# How far a heated via rises above its surface

A metal via that ends at a flat glass surface is heated. The metal tries to expand more than the glass, and its end face rises. The aim is the height of this elastic rise at the via centre and at its rim. At each stop, make your prediction before reading on.

## Premises and conventions

- The body fills the half-space $z\ge 0$, with $z$ pointing into the material. The surface $z=0$ is flat before heating and free of traction throughout.
- The via is the cylinder $\Omega$ of radius $a$ from $z=0$ to depth $z=L$. The limit $L\to\infty$ is taken later.
- Via and surroundings are perfectly bonded, isotropic and linearly elastic, with the same shear modulus $G$ and Poisson ratio $\nu$. Strains are small.
- Both are free of stress before a uniform temperature rise $\Delta T$.
- The rise $w=-u_z(z=0)$ is positive outward and is measured from the distant surface.

If everything expanded like the glass, with coefficient $\alpha_g$, the displacement would be $\alpha_g\Delta T\,\mathbf x$. This causes no stress and leaves the plane $z=0$ flat. Subtract it. What remains is the misfit strain of the via,

$$e=(\alpha_m-\alpha_g)\,\Delta T ,$$

equal in all directions, where $\alpha_m$ is the coefficient of the metal. With $\chi=1$ in $\Omega$ and $\chi=0$ outside, the stress is

$$\sigma_{ij}=C_{ijkl}\,(\varepsilon_{kl}-e\,\chi\,\delta_{kl}).$$

**Stop and predict.** For an infinitely long via, how does the rise depend on $a$?

The problem is linear in $e$, and $a$ is its one length. A finite rise must therefore be $e\,a$ times a function of $\nu$ and of the relative position $\rho/a$, where $\rho$ is the distance from the axis. The task is to find that function.

## Step 1: Replace the misfit problem by a point-load problem

Introduce a second state of the same half-space, without misfit. A point force $P$ pulls outward at the surface point $\mathbf x_0$. Its fields carry a prime. Take $\mathbf x_0$ off the rim for now, so that the misfit stress is bounded near it.

**Stop and predict.** Which product of stress and strain, integrated over the body, gives the wanted displacement $w(\mathbf x_0)$?

It is the point-load stress with the misfit-state strain. Since $\sigma'_{ij}$ is in equilibrium, the divergence theorem turns the integral into the work of the load $P$ on the displacement of the misfit state:

$$\int\sigma'_{ij}\varepsilon_{ij}\,dV=P\,w(\mathbf x_0).$$

With the roles exchanged, the misfit state has no external load, so

$$\int\sigma_{ij}\varepsilon'_{ij}\,dV=0 .$$

Two boundary contributions need care.

- **Far away.** The misfit acts like a layer of normal forces on the closed boundary of $\Omega$. Their resultant is zero, so for finite $L$ the displacement falls as $1/R^2$ and the stress as $1/R^3$, with $R$ the distance from $\mathbf x_0$. The point load gives $1/R$ and $1/R^2$. Both products of traction and displacement fall as $1/R^4$, while the area grows as $R^2$. The contributions vanish.
- **Near the load.** On a small hemisphere of radius $\delta$, the point-load traction transmits the force $P$, and the continuous misfit displacement tends to its value at $\mathbf x_0$. This gives $P\,w(\mathbf x_0)$. In the exchanged integral, bounded stress times a displacement of order $1/\delta$ times an area of order $\delta^2$ vanishes.

The symmetry of $C_{ijkl}$, which is the same everywhere, gives

$$\sigma_{ij}\varepsilon'_{ij}=\sigma'_{ij}\varepsilon_{ij}-e\,\chi\,\sigma'_{kk}.$$

Integrate and insert the two results above:

$$P\,w(\mathbf x_0)=e\int_\Omega\sigma'_{kk}\,dV. \tag{1}$$

The trace of the point-load stress is all that is needed.

## Step 2: Find the trace of the point-load stress

Let $r$ be the horizontal distance from the load, so that $R=\sqrt{r^2+z^2}$. Boussinesq's solution for a normal point force on an isotropic half-space reads, for an outward force,

$$u'_r=-\frac{P}{4\pi G}\left[\frac{rz}{R^3}-\frac{(1-2\nu)\,r}{R(R+z)}\right],\qquad
u'_z=-\frac{P}{4\pi G}\left[\frac{2(1-\nu)}{R}+\frac{z^2}{R^3}\right].$$

Its stresses on horizontal planes are

$$\sigma'_{zz}=\frac{3Pz^3}{2\pi R^5},\qquad \sigma'_{rz}=\frac{3Prz^2}{2\pi R^5}.$$

Both vanish at $z=0$ away from the load. The integral of $\sigma'_{zz}$ over any plane $z>0$ is $P$, which balances the outward pull.

**Stop and predict.** Should the trace be positive or negative below an outward pull?

To find out, take the divergence term by term. The identity $r^2=(R-z)(R+z)$ simplifies the second radial term:

$$\frac1r\frac{\partial}{\partial r}\frac{r^2z}{R^3}=\frac{2z}{R^3}-\frac{3r^2z}{R^5},\qquad
\frac1r\frac{\partial}{\partial r}\frac{r^2}{R(R+z)}=\frac1r\frac{\partial}{\partial r}\left(1-\frac zR\right)=\frac{z}{R^3},$$

$$\frac{\partial}{\partial z}\left[\frac{2(1-\nu)}{R}+\frac{z^2}{R^3}\right]=-\frac{2(1-\nu)z}{R^3}+\frac{2z}{R^3}-\frac{3z^3}{R^5}.$$

The two terms in $R^{-5}$ combine to $-3z/R^3$. The divergence of the bracketed field is then

$$\frac{z}{R^3}\bigl[2-3-(1-2\nu)-2(1-\nu)+2\bigr]=-\frac{2(1-2\nu)z}{R^3},$$

and therefore

$$\nabla\cdot\mathbf u'=\frac{(1-2\nu)P}{2\pi G}\,\frac{z}{R^3}.$$

Hooke's law gives $\sigma'_{kk}=\dfrac{2G(1+\nu)}{1-2\nu}\,\nabla\cdot\mathbf u'$, so

$$\sigma'_{kk}=\frac{(1+\nu)P}{\pi}\,\frac{z}{R^3}. \tag{2}$$

The trace is positive, and $G$ has cancelled. Insert (2) into (1):

$$w(\mathbf x_0)=\frac{(1+\nu)e}{\pi}\int_\Omega\frac{z}{R^3}\,dV, \tag{3}$$

where $R$ is the distance from $\mathbf x_0$ to the volume element.

## Step 3: Add up each vertical column

Consider a thin column of the via at horizontal distance $s$ from $\mathbf x_0$.

**Stop and predict.** Does its contribution grow without limit as the column gets longer?

Integrate over depth:

$$\int_0^L\frac{z\,dz}{(s^2+z^2)^{3/2}}=\frac1s-\frac1{\sqrt{s^2+L^2}}.$$

It tends to $1/s$. The second term is at most $1/L$ in size, and the end face has area $\pi a^2$. For $e>0$, the infinite-length result thus exceeds the finite-length one by at most

$$\Delta w_{\max}=\frac{(1+\nu)\,e\,a^2}{L}, \tag{4}$$

which vanishes as $L\to\infty$. For the long via,

$$w(\mathbf x_0)=\frac{(1+\nu)e}{\pi}\int_{\text{disc}}\frac{dA}{s}. \tag{5}$$

## Step 4: Integrate over the end face

**Stop and predict.** The integrand diverges at $s=0$. Which coordinates remove the difficulty?

Use polar coordinates $(s,\theta)$ centred on $\mathbf x_0$. Then $dA/s=ds\,d\theta$, and the integral is the distance $\ell(\theta)$ from $\mathbf x_0$ to the rim, integrated over all directions.

Let $\mathbf x_0$ lie at distance $\rho<a$ from the axis, and measure $\theta$ from the outward radial direction. The rim is reached when

$$\ell^2+2\rho\,\ell\cos\theta+\rho^2-a^2=0,$$

whose positive root is

$$\ell(\theta)=-\rho\cos\theta+\sqrt{a^2-\rho^2\sin^2\theta}.$$

The cosine integrates to zero over a full turn. The square root has equal integrals over the four quadrants, so

$$\int_{\text{disc}}\frac{dA}{s}=4a\,E(m),\qquad
E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta,\qquad m=\frac{\rho^2}{a^2}.$$

Here $E$ is the complete elliptic integral of the second kind, written with the parameter $m$. The surface profile over the via is

$$\boxed{\,w(\rho)=\frac{4(1+\nu)\,e\,a}{\pi}\,E\!\left(\frac{\rho^2}{a^2}\right),\qquad 0\le\rho\le a\,} \tag{6}$$

The displacement is continuous, so (6) also holds at the rim, which Step 1 had set aside.

## Step 5: Read off the centre and the rim

**Stop and predict.** Which is higher for $e>0$, and by what ratio?

At the centre $m=0$, the integrand is 1, and $E(0)=\pi/2$. At the rim $m=1$, the integrand is $\cos\theta$, and $E(1)=1$. Hence

$$w(0)=2(1+\nu)\,e\,a,\qquad w(a)=\frac{4(1+\nu)\,e\,a}{\pi}.$$

The centre is higher, and $w(a)/w(0)=2/\pi$ whatever the value of $\nu$. Between the two points the profile falls steadily, because $E$ decreases as $m$ grows. The end face becomes a dome, and its edge is itself lifted above the distant surface.

## Numerical illustration: an aluminium via in glass

An aluminium via of radius 10 µm and depth 400 µm is heated from 293 K to 343 K. The glass is modelled as a half-space that continues below the via.

**Expansion.** The compiled value for aluminium is 23.1 ppm/K (Kaye and Laby Online, NPL). The glass is assigned an assumed 3 ppm/K. Both are held constant over the temperature interval, so $e=(\alpha_m-\alpha_g)\,\Delta T$ gives a misfit strain of 0.101 %.

**Poisson ratio.** The model treats aluminium as isotropic with Voigt-averaged moduli and gives the glass the same moduli. The compiled constants are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa (Blaschke). With

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)},$$

the bulk modulus is $\kappa$ = 75.9 GPa, the shear modulus is $G$ = 26.3 GPa, and $\nu$ = 0.345.

**Stop and predict.** Estimate $e\,a$ first, then multiply by $2(1+\nu)$.

| Quantity | Formula | Model value |
|---|---|---|
| Misfit strain times radius | $e\,a$ | 10.1 nm |
| Rise at the centre | $2(1+\nu)\,e\,a$ | 27.0 nm |
| Rise at the rim | $4(1+\nu)\,e\,a/\pi$ | 17.2 nm |
| Height of the dome above its rim | $w(0)-w(a)$ | 9.82 nm |

By (4), the finite depth lowers each of the two rises by at most 0.338 nm. In the long-via limit of this elastically matched model, the heated via stands 27.0 nm above the distant glass surface at its centre and 17.2 nm above it at its rim.

The end face is nearly flat around the centre and falls ever more steeply towards the rim, where it still stands well above the distant glass surface. The curve is the long-via profile (6) against the distance $\rho$ from the axis, with the radius 10 µm, the misfit strain 0.101 % and $\nu$ = 0.345 held fixed.

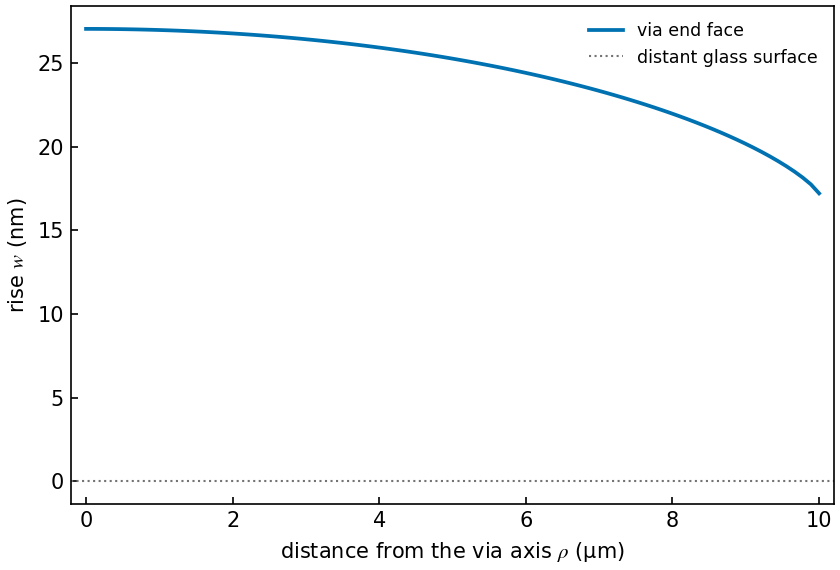

